# The stepwise-growth trapping law

A crystal of host A grows from a melt that contains a solute B. Let $x_L$ be the solute fraction of the liquid **at the interface**, and $x_S$ the solute fraction left in the crystal. The partition coefficient at growth velocity $V$ is

$$k(V)=\frac{x_S}{x_L}.$$

Its value for the two phases in equilibrium is $k_e$, and we take $0<k_e<1$. We find $k(V)$ by following one atomic layer from its formation to its burial.

## 1. Premises

- **P1. Solution.** The solute is substitutional. Crystal and liquid have the same number $n$ of sites per volume and are ideal solutions. The top crystal layer has the same standard chemical potentials as the bulk crystal.
- **P2. Steps.** The crystal grows by the lateral motion of steps one monolayer high, of height $a$. The steps are equally spaced and move at a constant, prescribed speed.
- **P3. Capture.** A passing step instantly turns one monolayer of liquid into crystal without changing its composition.
- **P4. Exchange.** While a layer is the top layer, its atoms swap places with atoms of the adjacent liquid. The swaps are independent random events with constant rate coefficients, and they obey detailed balance.
- **P5. Reservoir.** The liquid at the interface keeps the composition $x_L$, along the terrace and between the passage of one step and the next.
- **P6. Burial.** Once covered by the next layer, a layer exchanges no more atoms.
- **P7. Dilution.** Both $x_L$ and the equilibrium liquidus composition $x_L^e$ at the interface temperature are much smaller than 1.

The interface has a uniform, constant temperature $T$. Where different velocities are compared, $k_e$ and the rate coefficients are held fixed.

## 2. Time for which a layer is exposed

Let the steps be a distance $\ell$ apart and move with speed $u$. By P2, a fixed point of the terrace plane is passed by one step in each interval $\tau=\ell/u$. Each passage raises the surface there by $a$. The mean growth velocity, measured normal to the terraces, is therefore $V=a/\tau$, so that

$$\tau=\frac{a}{V}. \tag{1}$$

A patch of layer is created by one step and covered by the next, so $\tau$ is also the time for which it touches the liquid. The spacing and speed of the steps enter through their ratio. All patches have the same history apart from a shift in time, and it suffices to follow one.

Set $t=0$ at the creation of the patch and call its solute fraction $x(t)$. P3 and P6 fix the two ends of the history:

$$x(0)=x_L,\qquad x_S=x(\tau). \tag{2}$$

## 3. Rate equation of the top layer

Two kinds of swap change $x$.

- **Escape.** A solute atom in the layer swaps with a host atom in the liquid. With random mixing (P1), this pair occurs with probability $x(1-x_L)$. Call its rate coefficient $\Gamma$.
- **Entry.** A host atom in the layer swaps with a solute atom in the liquid. This pair occurs with probability $(1-x)x_L$. Call its rate coefficient $\Gamma'$.

Swaps of like atoms change nothing. Per site of the layer, P4 gives

$$\frac{dx}{dt}=-\Gamma\,x(1-x_L)+\Gamma'\,x_L(1-x). \tag{3}$$

**Convention.** The interface diffusivity $D_i$ and the diffusive velocity $V_D$ are defined through the escape coefficient:

$$\Gamma=\frac{D_i}{a^2},\qquad V_D=\Gamma a=\frac{D_i}{a}. \tag{4}$$

Any geometric factor, such as the number of liquid neighbours of a site, is contained in $D_i$.

## 4. Detailed balance fixes the entry rate

By P1, the chemical potentials per atom in a phase $\phi$ (crystal $S$ or liquid $L$) of solute fraction $x_\phi$ are

$$\mu_B^\phi=\mu_B^{\phi0}+k_BT\ln x_\phi,\qquad \mu_A^\phi=\mu_A^{\phi0}+k_BT\ln(1-x_\phi),$$

with $k_B$ the Boltzmann constant. Write $\Delta_j=\mu_j^{S0}-\mu_j^{L0}$ for $j=A,B$. An entry moves one B atom into the layer and one A atom out of it. It changes the free energy by

$$\Delta G=\Delta_B-\Delta_A+k_BT\ln\frac{x(1-x_L)}{x_L(1-x)}.$$

Detailed balance requires the two terms of (3) to cancel when $\Delta G=0$. They cancel when the argument of the logarithm equals $\Gamma'/\Gamma$. Hence

$$\kappa\equiv\frac{\Gamma'}{\Gamma}=\exp\left(-\frac{\Delta_B-\Delta_A}{k_BT}\right). \tag{5}$$

To connect $\kappa$ with $k_e$, let $x_S^e$ and $x_L^e$ be the compositions that coexist at $T$. Equality of each species' chemical potential in the two phases gives

$$k_e=\frac{x_S^e}{x_L^e}=e^{-\Delta_B/k_BT},\qquad \frac{1-x_S^e}{1-x_L^e}=e^{-\Delta_A/k_BT}.$$

Divide the first relation by the second and use $x_S^e=k_ex_L^e$:

$$\kappa=k_e\,\frac{1-x_L^e}{1-k_ex_L^e}. \tag{6}$$

Thus $\kappa\to k_e$ as $x_L^e\to0$. In a dilute alloy the entry coefficient is the escape coefficient multiplied by $k_e$.

## 5. Relaxation of the layer

Put $\Gamma'=\kappa\Gamma$ into (3) and collect the terms in $x$:

$$\frac{dx}{dt}=-\Gamma\,(b\,x-\kappa x_L),\qquad b=1-(1-\kappa)x_L. \tag{7}$$

By P4 and P5 the coefficients are constant. The right side vanishes at $x=\kappa x_L/b$. The excess over this value, $w=x-\kappa x_L/b$, obeys $dw/dt=-b\Gamma w$, so $w(t)=w(0)e^{-b\Gamma t}$. The initial condition in (2) gives $w(0)=x_L(1-\kappa/b)$, and

$$\frac{x(t)}{x_L}=\frac{\kappa}{b}+\left(1-\frac{\kappa}{b}\right)e^{-b\Gamma t}. \tag{8}$$

The layer starts at the liquid composition and loses solute until it is covered. By (1) and (4), the dimensionless time available is

$$y\equiv\Gamma\tau=\frac{D_i}{a^2}\,\frac{a}{V}=\frac{V_D}{V}.$$

Setting $t=\tau$ in (8) gives the composition that is buried:

$$k=\frac{\kappa}{b}+\left(1-\frac{\kappa}{b}\right)e^{-by}. \tag{9}$$

## 6. Dilute limit: the trapping law

Expand (9) in $x_L$ at fixed $\kappa$ and $y$. At $x_L=0$ we have $b=1$ and

$$\frac{db}{dx_L}=-(1-\kappa),\qquad \frac{\partial k}{\partial b}=-\kappa(1-e^{-y})-(1-\kappa)\,y\,e^{-y}.$$

The chain rule gives

$$k=\kappa+(1-\kappa)e^{-y}+x_L(1-\kappa)\left[\kappa(1-e^{-y})+(1-\kappa)\,y\,e^{-y}\right]+O(x_L^2).$$

The bracket is a weighted mean of $1-e^{-y}$ and $ye^{-y}$, both of which lie between 0 and 1. The first-order term is therefore smaller than $x_L$ at every velocity. Under P7 we drop it, and by (6) we replace $\kappa$ with $k_e$:

$$\boxed{\,k(V)=k_e+(1-k_e)\exp\left(-\frac{V_D}{V}\right),\qquad V_D=\frac{D_i}{a}\,} \tag{10}$$

This is the stepwise-growth trapping law, valid under P1–P7. In the same limit, (7) and (8) become

$$\frac{dx}{dt}=-\Gamma(x-k_ex_L),\qquad \frac{x(t)}{x_L}=k_e+(1-k_e)e^{-\Gamma t}. \tag{11}$$

**Origin of the buried atoms.** In (11) a solute atom leaves the layer at rate $\Gamma$, so it stays for a time $t$ with probability $e^{-\Gamma t}$. Of the solute captured by the step, the fraction $e^{-y}$ remains at burial. In addition, solute enters at the rate $k_e\Gamma x_L$ per site, and an atom that enters at time $t'$ must stay for the time $\tau-t'$. Adding the two groups,

$$k=e^{-y}+k_e\Gamma\int_0^\tau e^{-\Gamma(\tau-t')}\,dt'=e^{-y}+k_e(1-e^{-y}), \tag{12}$$

which is (10) again. The first term counts captured atoms that never left, and the second counts atoms that entered by exchange.

## 7. Consequences of the law

**Bounds and limits.** For finite $V>0$ the exponential lies between 0 and 1, so $k_e<k<1$.

- As $V\to0$, $k\to k_e$. The excess $k-k_e$ vanishes faster than any power of $V$, because $y^me^{-y}\to0$ as $y\to\infty$ for every $m$.
- For $V\gg V_D$, expanding the exponential gives $k=1-(1-k_e)V_D/V+O(V_D^2/V^2)$. Trapping becomes complete as $V\to\infty$.

**Shape.** Differentiating (10),

$$\frac{dk}{dV}=(1-k_e)\frac{V_D}{V^2}\,e^{-V_D/V},\qquad \frac{d^2k}{dV^2}=(1-k_e)\frac{V_D(V_D-2V)}{V^4}\,e^{-V_D/V}.$$

So $k$ rises monotonically with $V$ and is steepest at $V=V_D/2$. It is halfway between $k_e$ and 1 when the exponential equals $1/2$, that is, at

$$V_{1/2}=\frac{V_D}{\ln2}. \tag{13}$$

Neither of these velocities depends on $k_e$.

**Chemical potential.** Section 4 gives $\Delta_B=-k_BT\ln k_e$. The solute's chemical potential in the buried crystal therefore differs from that in the interface liquid by

$$\mu_B^S-\mu_B^L=\Delta_B+k_BT\ln\frac{x_S}{x_L}=k_BT\ln\frac{k}{k_e}>0. \tag{14}$$

This is the sense in which the solute is trapped: it would lower the free energy by returning to the liquid, but P6 forbids the return.

**Unequal intervals.** Replace the equal spacing in P2 by a distribution of exposure times and keep the other premises. Each layer adds the thickness $a$, so $V=a/\langle\tau\rangle$, where the brackets denote an average over layers. Each layer holds the same number of sites, so by (11)

$$\langle k\rangle=k_e+(1-k_e)\langle e^{-\Gamma\tau}\rangle.$$

The exponential is convex, and Jensen's inequality gives $\langle e^{-\Gamma\tau}\rangle\ge e^{-\Gamma\langle\tau\rangle}$. Equal intervals thus trap the least solute at a given $V$. For exponentially distributed intervals, with $y=\Gamma\langle\tau\rangle$ and $s=\tau/\langle\tau\rangle$, the average is $\int_0^\infty e^{-s}e^{-ys}\,ds=1/(1+y)$. Then

$$\langle k\rangle=\frac{k_e+V/V_D}{1+V/V_D}. \tag{15}$$

## 8. Solute balance with the liquid

The layer has $na$ sites per area. By (11), the solute flux that it returns to the liquid is

$$j(t)=-na\frac{dx}{dt}=nV_D\,(x-k_ex_L).$$

Averaging over one cycle with (1) and (2),

$$J=\frac{1}{\tau}\int_0^\tau j\,dt=\frac{na}{\tau}(x_L-x_S)=nV(1-k)\,x_L. \tag{16}$$

To relate $x_L$ to the composition $x_0$ of the distant melt, add one premise. The liquid is deep and at rest, and its cycle-averaged composition $X(z)$ obeys the diffusion equation with a constant diffusivity $D_L$. Here $z$ is the distance ahead of the mean interface. In the steady state, in the frame of the interface,

$$D_LX''+VX'=0,\qquad X(0)=x_L,\qquad X(\infty)=x_0.$$

The solution is

$$X(z)=x_0+(x_L-x_0)\,e^{-Vz/D_L}.$$

Diffusion must carry away the returned solute, so $-nD_LX'(0)=J$. With (16) this reads $x_L-x_0=(1-k)x_L$, or

$$x_L=\frac{x_0}{k},\qquad x_S=x_0. \tag{17}$$

In the steady state the crystal takes the composition of the distant melt. Trapping lowers the pile-up of solute at the interface from $x_0/k_e$ to $x_0/k$.

## 9. Numerical illustration: a model of Sb in Si(111)

Let A be silicon and B antimony, take the terraces to be (111) planes, and assume the premises above. The melt has the solute fraction $x_0$ = 0.001 and resolidifies steadily at $V$ = 1 m/s. The four parameters below are assumed round values, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Layer thickness $a$ | 0.3 nm |
| Equilibrium partition coefficient $k_e$ | 0.02 |
| Interface diffusivity $D_i$ | 2 × 10⁻¹⁰ m²/s |
| Liquid diffusivity $D_L$ | 10⁻⁸ m²/s |

**Time scales.** By (1), each layer is exposed for $\tau$ = 0.300 ns. By (4), its relaxation time is $1/\Gamma$ = 0.450 ns, and $V_D$ = 0.667 m/s. The layer is covered before one relaxation time has passed: $y$ = 0.667.

**Partition coefficient.** The fraction of the initial excess that survives is $e^{-y}$ = 0.513. The law (10) gives

$k$ = 0.523,

which is 26.2 times $k_e$. By (12), captured atoms that never left make up 98.1 % of the buried solute. The growth velocity lies above the halfway value (13), $V_{1/2}$ = 0.962 m/s. By (14), the solute's chemical potential rises by 3.26 $k_BT$ on entering the crystal. With exponentially distributed intervals at the same $V$, (15) would give the larger value 0.608.

Over what range of velocities does trapping set in, and how much does the regularity of the steps matter? The plot shows (10) and (15) against $V$ at fixed $k_e$ = 0.02 and $V_D$ = 0.667 m/s: with equal intervals, $k$ stays close to $k_e$ while $V\ll V_D$, passes the halfway point at $V_{1/2}$ = 0.962 m/s and then approaches 1. Exponentially distributed intervals give the same two limits, but trapping begins at much lower velocities and $k$ is larger throughout.

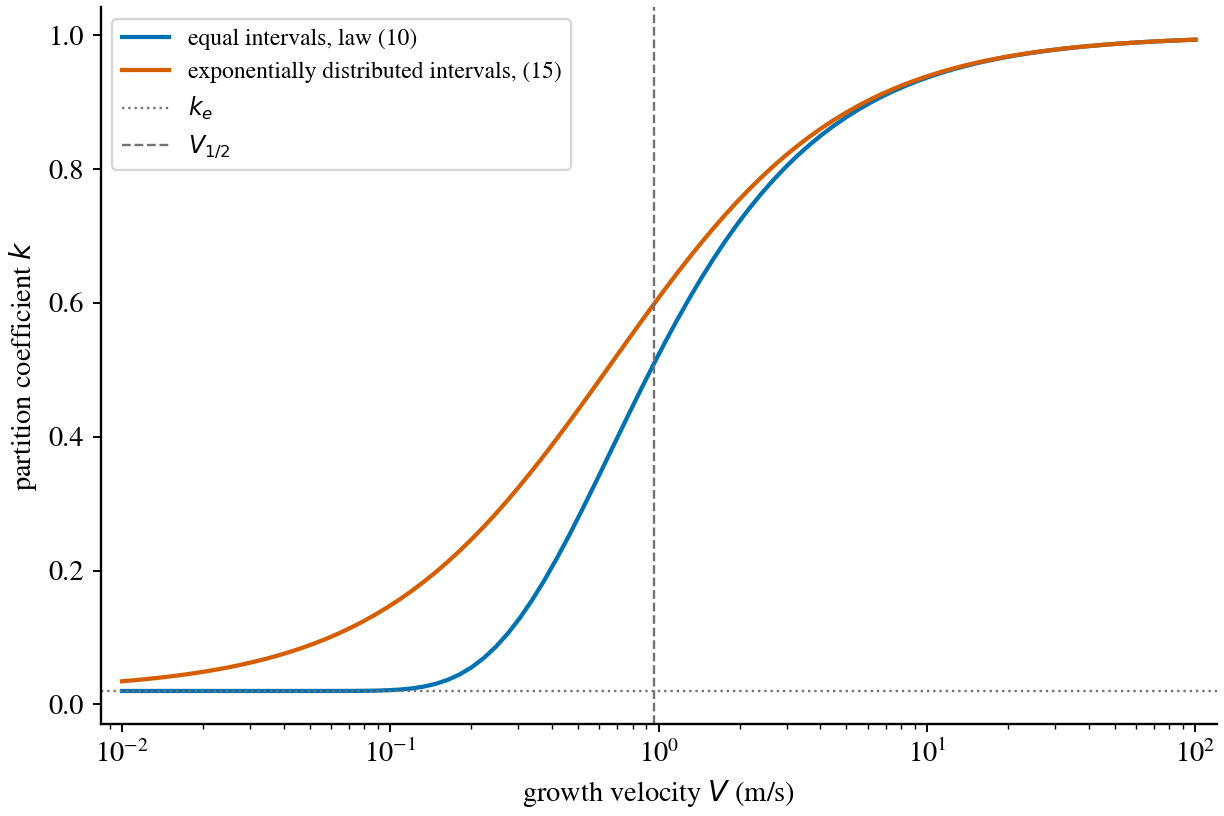

**Pile-up and dilution.** By (17), the interface liquid has $x_L$ = 0.00191, against 0.0500 from the same formula with $k=k_e$. The excess decays into the melt over the length $D_L/V$ = 10 nm. At this $x_L$, with $\kappa$ set equal to the assumed $k_e$, the finite-concentration result (9) exceeds the dilute law by 0.12 %.

At 1 m/s the model crystal thus retains a net 52.3 % of the antimony that each step captures and returns 47.7 % to the melt.